# Skewness of nuclear energy loss in a thin layer

Ions that cross a thin layer lose different amounts of energy, because each meets a different set of target nuclei. For independent power-law collisions, one dimensionless thickness $n$ sets the shape of this loss distribution at a given exponent. The skewness falls as $n^{-1/2}$, while the mean loss grows as $n$. These two scalings together decide whether a layer can be both thin and Gaussian.

## Model and conventions

An ion of mass $M_1$ and non-relativistic energy $E$ enters a layer of thickness $x$, which holds $N$ atoms of mass $M_2$ per unit volume. An elastic collision with an atom at rest transfers an energy $T$ up to

$$T_{\max}=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.$$

The premises are these:

1. The atoms are placed at random and the collisions are independent, so there is no channelling.
2. The cross-section is $d\sigma=C_mE^{-m}T^{-1-m}\,dT$ for $0<T\le T_{\max}$, with $0<m<1$.
3. The energy in the cross-section is frozen at its entry value.
4. The path is straight and has length $x$.
5. Electronic energy loss is left out.

The total loss $\Delta$ is the sum of the transfers. Its first three cumulants are the mean $\kappa_1$, the variance $\kappa_2$ and the third central moment $\kappa_3$. The skewness is $S=\kappa_3/\kappa_2^{3/2}$. Positive $S$ means a tail towards large loss, and the exit energy $E-\Delta$ has skewness $-S$.

## Dimensional analysis

The coefficient $C_m$ has the dimension of area times energy to the power $2m$. The problem therefore has two dimensionless groups besides $m$, namely $NxC_mE^{-2m}$ and $\gamma$. With $u=T/T_{\max}$, the mean number of collisions in an interval $du$ is

$$Nx\,d\sigma=n\,u^{-1-m}\,du,\qquad n=NxC_m\gamma^{-m}E^{-2m}.$$

The two groups have merged into $n$. The scaled loss $w=\Delta/T_{\max}$ thus has a density $p(w)$ fixed by $n$ and $m$.

Integration from $u$ to 1 gives the mean number of collisions that transfer more than $uT_{\max}$:

$$\nu(u)=\frac{n}{m}\left(u^{-m}-1\right).$$

This number diverges as $u\to0$, so $n$ is not the total number of collisions. It measures the number of hard collisions, those with a transfer comparable to $T_{\max}$.

## Cumulants and skewness

The number of collisions in each interval $du$ is Poisson distributed. That interval contributes a factor $\exp[-n(1-e^{-su})u^{-1-m}du]$ to the Laplace transform $\langle e^{-sw}\rangle$. The factors of independent intervals multiply, so

$$\ln\langle e^{-sw}\rangle=-n\int_0^1\left(1-e^{-su}\right)u^{-1-m}\,du. \tag{1}$$

The integral converges at $u=0$ because $m<1$. The $k$-th cumulant of $w$ is the coefficient of $(-s)^k/k!$, which gives

$$\kappa_k=nT_{\max}^k\int_0^1u^{k-1-m}\,du=\frac{nT_{\max}^k}{k-m}. \tag{2}$$

In the ratio $\kappa_3/\kappa_2^{3/2}$ the energy scale cancels:

$$\boxed{S=\frac{g(m)}{\sqrt n},\qquad g(m)=\frac{(2-m)^{3/2}}{3-m}} \tag{3}$$

Equation (2) also gives the mean fractional loss $f$, the relative width and the excess kurtosis $K=\kappa_4/\kappa_2^2$:

$$f=\frac{\kappa_1}{E}=\frac{\gamma n}{1-m},\qquad \frac{\sqrt{\kappa_2}}{\kappa_1}=\frac{1-m}{\sqrt{(2-m)n}},\qquad K=\frac{(2-m)^2}{(4-m)n}. \tag{4}$$

We call a layer thin when $f\ll1$. Since $n\propto xE^{-2m}$, the mean loss scales as $xE^{1-2m}$, the standard deviation as $x^{1/2}E^{1-m}$ and the skewness as $x^{-1/2}E^m$. Thinning the layer or raising the energy makes the distribution more skewed.

Collisions above $uT_{\max}$ supply the fraction $1-u^{k-m}$ of $\kappa_k$. The higher the cumulant, the more it is governed by hard collisions.

## Small n: a narrow peak with a long tail

Extend the power law to $u=\infty$ as an auxiliary problem, and call its density $p_\infty$. An integration by parts turns the right side of (1), with this upper limit, into $-n\Gamma(1-m)s^m/m$. The loss scale of $p_\infty$ is therefore proportional to $n^{1/m}$.

The added collisions have the mean number $n/m$, so the probability that none occurs is $e^{-n/m}$. A total $w\le1$ cannot contain any of them. Hence

$$p(w)=e^{n/m}\,p_\infty(w)\qquad(0<w\le1),$$

and for $w>1$ the right side is an upper bound on $p$. At small $n$ the leading correction to the limiting shape is the factor $1+n/m$. The peak moves with thickness as $x^{1/m}$, whereas the mean moves as $x$.

For $m=1/2$ the auxiliary transform is $\exp(-2n\sqrt{\pi s})$, which belongs to the Lévy distribution. The density and the cumulative probability for $0<w\le1$ are then

$$p(w)=\frac{n}{w^{3/2}}\exp\left(2n-\frac{\pi n^2}{w}\right),\qquad P(w)=e^{2n}\operatorname{erfc}\left(n\sqrt{\frac{\pi}{w}}\right). \tag{5}$$

Setting $dp/dw=0$ gives the most probable loss, provided $2\pi n^2/3\le1$:

$$\Delta_{\rm p}=\frac{2\pi}{3}n^2T_{\max},\qquad \frac{\Delta_{\rm p}}{\kappa_1}=\frac{\pi n}{3}.$$

At small $n$ the peak lies far below the mean. The probability of a loss above $T_{\max}$ is $1-P(1)=2n^2+O(n^3)$. Because $E\ge T_{\max}$, this also bounds the probability that the frozen-energy model assigns to impossible losses $\Delta>E$.

## Large n: the approach to a Gaussian

Define $z=(\Delta-\kappa_1)/\sqrt{\kappa_2}$. By (2), its cumulants of order $k\ge2$ are

$$\frac{(2-m)^{k/2}}{k-m}\,n^{1-k/2}.$$

All those beyond the second vanish as $n\to\infty$, so the distribution becomes Gaussian. The characteristic function obeys $\ln\langle e^{itz}\rangle=-t^2/2-iSt^3/6+O(1/n)$. Expanding in $S$ and inverting term by term gives the density of $z$:

$$\frac{e^{-z^2/2}}{\sqrt{2\pi}}\left[1+\frac{S}{6}\left(z^3-3z\right)+O(1/n)\right]. \tag{6}$$

To first order the maximum lies at $z=-S/2$, that is at

$$\Delta_{\rm p}=\kappa_1-\frac{2-m}{2(3-m)}\,T_{\max}.$$

The peak stays a fixed energy below the mean while the width grows as $\sqrt n$. The tails converge more slowly than the centre: at large $|z|$, the skewness term in (6) is small when $n\gg g^2z^6/36$.

## Limits of the exponent

The logarithmic derivative of the prefactor is

$$\frac{d\ln g}{dm}=-\frac{5-m}{2(2-m)(3-m)},$$

so $g$ falls steadily over $0<m<1$. Its behaviour at the two ends is

$$g\simeq\frac{2\sqrt2}{3}\left(1-\frac{5m}{12}\right)\quad(m\to0),\qquad g\simeq\frac12\left[1+(1-m)\right]\quad(m\to1).$$

Thus $g$ lies between $1/2$ and 1, and **a near-Gaussian loss distribution requires $n\gg1$ for every exponent in this range**.

The mean in (2) diverges as $m\to1$, although the skewness stays finite. To trace this, remove all transfers below $T_0=u_0T_{\max}$. Each cumulant is then multiplied by $1-u_0^{k-m}$, and the mean tends to $nT_{\max}\ln(1/u_0)$ as $m\to1$.

For $u_0\ll1$, the cutoff lowers the mean by the fraction $u_0^{1-m}$ and raises the skewness by the leading fraction $\tfrac32u_0^{2-m}$. The mean crosses over from power-law to logarithmic behaviour where $(1-m)\ln(1/u_0)$ is of order one. The skewness is insensitive to the cutoff on both sides of that crossover.

## The leading correction for slowing down

For $m=1/2$ we can lift premise 3. Let $y$ be the current energy divided by the entry energy, and use $n$, evaluated at the entry energy, as the depth coordinate. Collisions occur at the rate $y^{-1}u^{-3/2}du$ per unit $n$, and each changes $y$ to $y(1-\gamma u)$. Therefore

$$\frac{d\langle y^k\rangle}{dn}=-b_k\langle y^{k-1}\rangle,\qquad b_k=\int_0^1\left[1-(1-\gamma u)^k\right]u^{-3/2}\,du,$$

with

$$b_1=2\gamma,\qquad b_2=4\gamma-\tfrac23\gamma^2,\qquad b_3=6\gamma-2\gamma^2+\tfrac25\gamma^3.$$

Assume that no ion stops in the layer, so that $\langle y^0\rangle=1$. Successive integration gives

$$\langle y\rangle=1-b_1n,\qquad \langle y^2\rangle=1-b_2n+\tfrac12b_1b_2n^2,$$

$$\langle y^3\rangle=1-b_3n+\tfrac12b_2b_3n^2-\tfrac16b_1b_2b_3n^3.$$

Now form the cumulants of $\Delta=E(1-y)$ and use $f=2\gamma n$. The mean is unchanged, and

$$\kappa_2=\tfrac23nT_{\max}^2\left(1-\frac f2\right),\qquad \kappa_3=\tfrac25nT_{\max}^3\left[1-\frac{11-\gamma}{6}f+O(f^2)\right].$$

The skewness becomes

$$S=\frac{g(1/2)}{\sqrt n}\left[1-\frac{13-2\gamma}{12}f+O(f^2)\right]. \tag{7}$$

Slowing down thus lowers the skewness by a fraction close to $f$. The mean fractional loss is the small parameter behind premise 3.

## Crossovers and the mass ratio

Equations (3) and (4) locate three crossovers of the frozen-energy model.

| Condition | Value of $n$ | For $m=1/2$ |
|---|---|---|
| Standard deviation equals mean | $(1-m)^2/(2-m)$ | $1/6$ |
| Skewness equals one | $g^2$ | $27/50$ |
| Mean loss equals entry energy | $(1-m)/\gamma$ | $1/(2\gamma)$ |

A layer that is both near-Gaussian and thin needs $g^2\ll n\ll(1-m)/\gamma$. Eliminating $n$ between (3) and (4) shows what this demands:

$$S^2f=\frac{\gamma g^2}{1-m}. \tag{8}$$

Thickness, density, energy and $C_m$ have all dropped out. For chosen tolerances $S\le S_*$ and $f\le f_*$, a suitable thickness exists if and only if $\gamma\le(1-m)S_*^2f_*/g^2$.

In terms of $r=M_1/M_2$, the mass factor is $\gamma=1-[(r-1)/(r+1)]^2$. It approaches $4r(1-2r)$ for a light ion and $(4/r)(1-2/r)$ for a heavy one. Either limit makes $\gamma$ small, but premise 4 separates them.

A collision transfers a momentum whose square is $2M_2T$, while the squared momentum of the ion is $2M_1E$. Summed over the layer, their ratio has the mean

$$D=\frac fr=\frac{4n}{(1-m)(1+r)^2}.$$

The transverse part of the transfer carries the fraction $1-u$ of its square, and the ion leaves with the squared momentum $2M_1E(1-\gamma u)$. The laboratory deflection angle $\theta$ in one collision thus obeys

$$\sin^2\theta=\frac{M_2T}{M_1E}\,\frac{1-u}{1-\gamma u}.$$

The last factor lies between $1-u$ and 1, so the sum of $\sin^2\theta$ over the layer has a mean between $D/(2-m)$ and $D$. A straight path therefore needs $D\ll1$. For $r\ll1$ this forces $n\ll1$, which excludes a Gaussian. A thin, straight-path, near-Gaussian regime therefore requires an ion much heavier than the target atoms. With $m=1/2$, $S_*=1/2$ and $f_*=1/10$, the bound is $\gamma\le$ 0.0231, or a mass ratio of at least 171.

## Numbers for 50 keV phosphorus through 5 nm of silicon

The given masses are 31 amu and 28 amu, and the atomic numbers are $Z_1=$ 15 and $Z_2=$ 14. The silicon is modelled as a random target with an assumed density of 5 × 10²² cm⁻³. We take an assumed exponent $m=$ 0.5 and write the coefficient in the Lindhard form

$$C_m=\frac{\pi}{2}\lambda a^2\left(\frac{M_1}{M_2}\right)^m\left(\frac{2A}{a}\right)^{2m},\qquad A=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},$$

with an assumed strength $\lambda=$ 0.33. For the screening length we take the Thomas–Fermi form

$$a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

where $a_0$ is the Bohr radius. All results below belong to this model. With the reduced energy $\epsilon=M_2aE/[(M_1+M_2)A]$, the dimensionless thickness becomes

$$n=\frac{\pi}{2}\lambda a^2Nx\,\epsilon^{-2m}.$$

The inputs give $a=$ 0.0136 nm, $\epsilon=$ 1.07, $\gamma=$ 0.997 and $T_{\max}=$ 49.9 keV.

| Quantity | Value |
|---|---|
| Dimensionless thickness $n$ | 0.0224 |
| Mean loss | 2.24 keV |
| Standard deviation | 6.10 keV |
| Skewness, equation (3) | 4.91 |
| Skewness with slowing down, equation (7) | 4.70 |
| Excess kurtosis | 28.7 |
| Most probable loss, from (5) | 52.6 eV |
| Median loss, from (5) | 313 eV |
| Mean fractional loss $f$ | 0.0448 |
| Deflection parameter $D$ | 0.0404 |

The layer is thin and lies in the small-$n$ regime. An ion makes on average 0.0186 collisions above $T_{\max}/2$, yet these supply 82% of $\kappa_3$. By (5), 83% of the ions lose less than the mean, and 0.10% lose more than $T_{\max}$. A Gaussian with the same mean and variance would assign a negative loss to 36% of the ions.

An assumed cutoff of $T_0=$ 15 eV changes the skewness by a fraction of 7.8 × 10⁻⁶ and removes 39 eV from the mean. The removed energy is comparable to the most probable loss. The peak position therefore depends on the soft end of the assumed cross-section, while the skewness is set by the hard end.

Changing thickness or energy at fixed $m$ and $\lambda$ gives the following values.

| $x$ (nm) | $E$ (keV) | $n$ | $f$ | $S$ from (3) |
|---|---|---|---|---|
| 1 | 50 | 0.00449 | 0.00895 | 11.0 |
| 5 | 50 | 0.0224 | 0.0448 | 4.91 |
| 10 | 50 | 0.0449 | 0.0895 | 3.47 |
| 5 | 200 | 0.00561 | 0.0112 | 9.81 |

At 50 keV the mean loss reaches one tenth of the entry energy at 11.2 nm. Continued to greater thickness, the frozen-energy formulas put the standard deviation equal to the mean at 37.1 nm. They reach $f=1$ at 112 nm, before they reach $S=1$ at 120 nm.

By (8), any combination of thickness and energy with $f\le1/10$ has a frozen-energy skewness of at least 3.28. The correction in (7) lowers this to 2.98. Neither number depends on the assumed $N$ or $\lambda$. With $m=1/2$, the nearly equal masses of phosphorus and silicon leave no thickness at which the nuclear loss is both a small fraction of the energy and near-Gaussian.

How much heavier would the ion have to be for a thin layer to give a near-Gaussian loss? The plot shows the frozen-energy skewness from (8) against $f$ at $m=$ 0.5, for phosphorus in silicon and for three larger mass ratios $r$; a thicker layer moves a point down its line as $S\propto f^{-1/2}$. The phosphorus line passes far above the region with $S\le S_*=$ 0.5 and $f\le f_*=$ 0.1, whose corner is first reached at $r=$ 171.

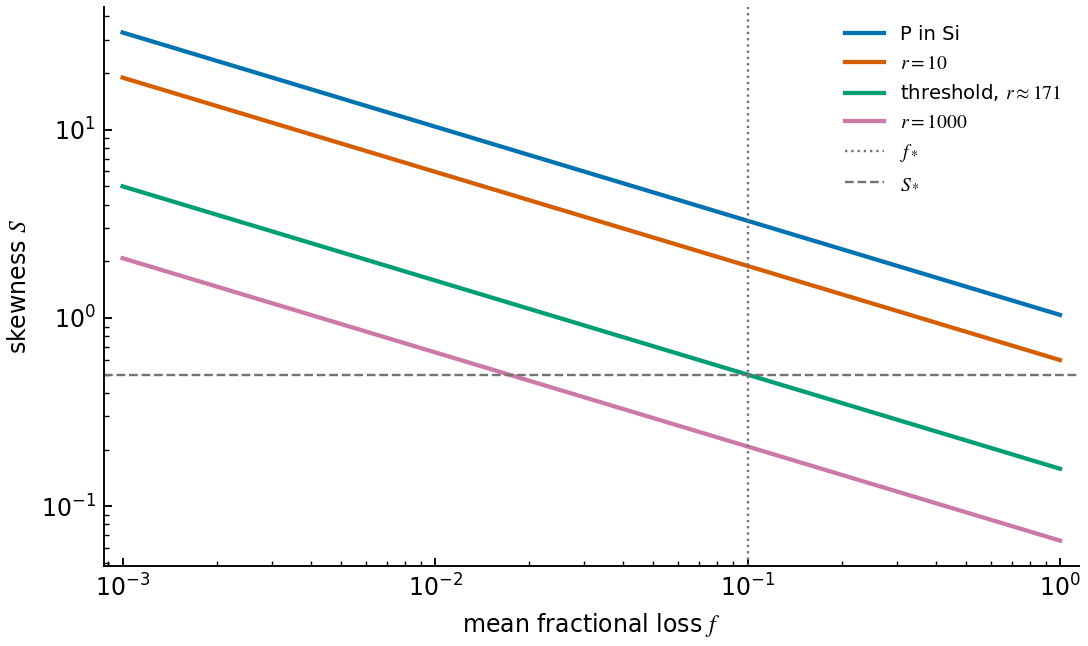

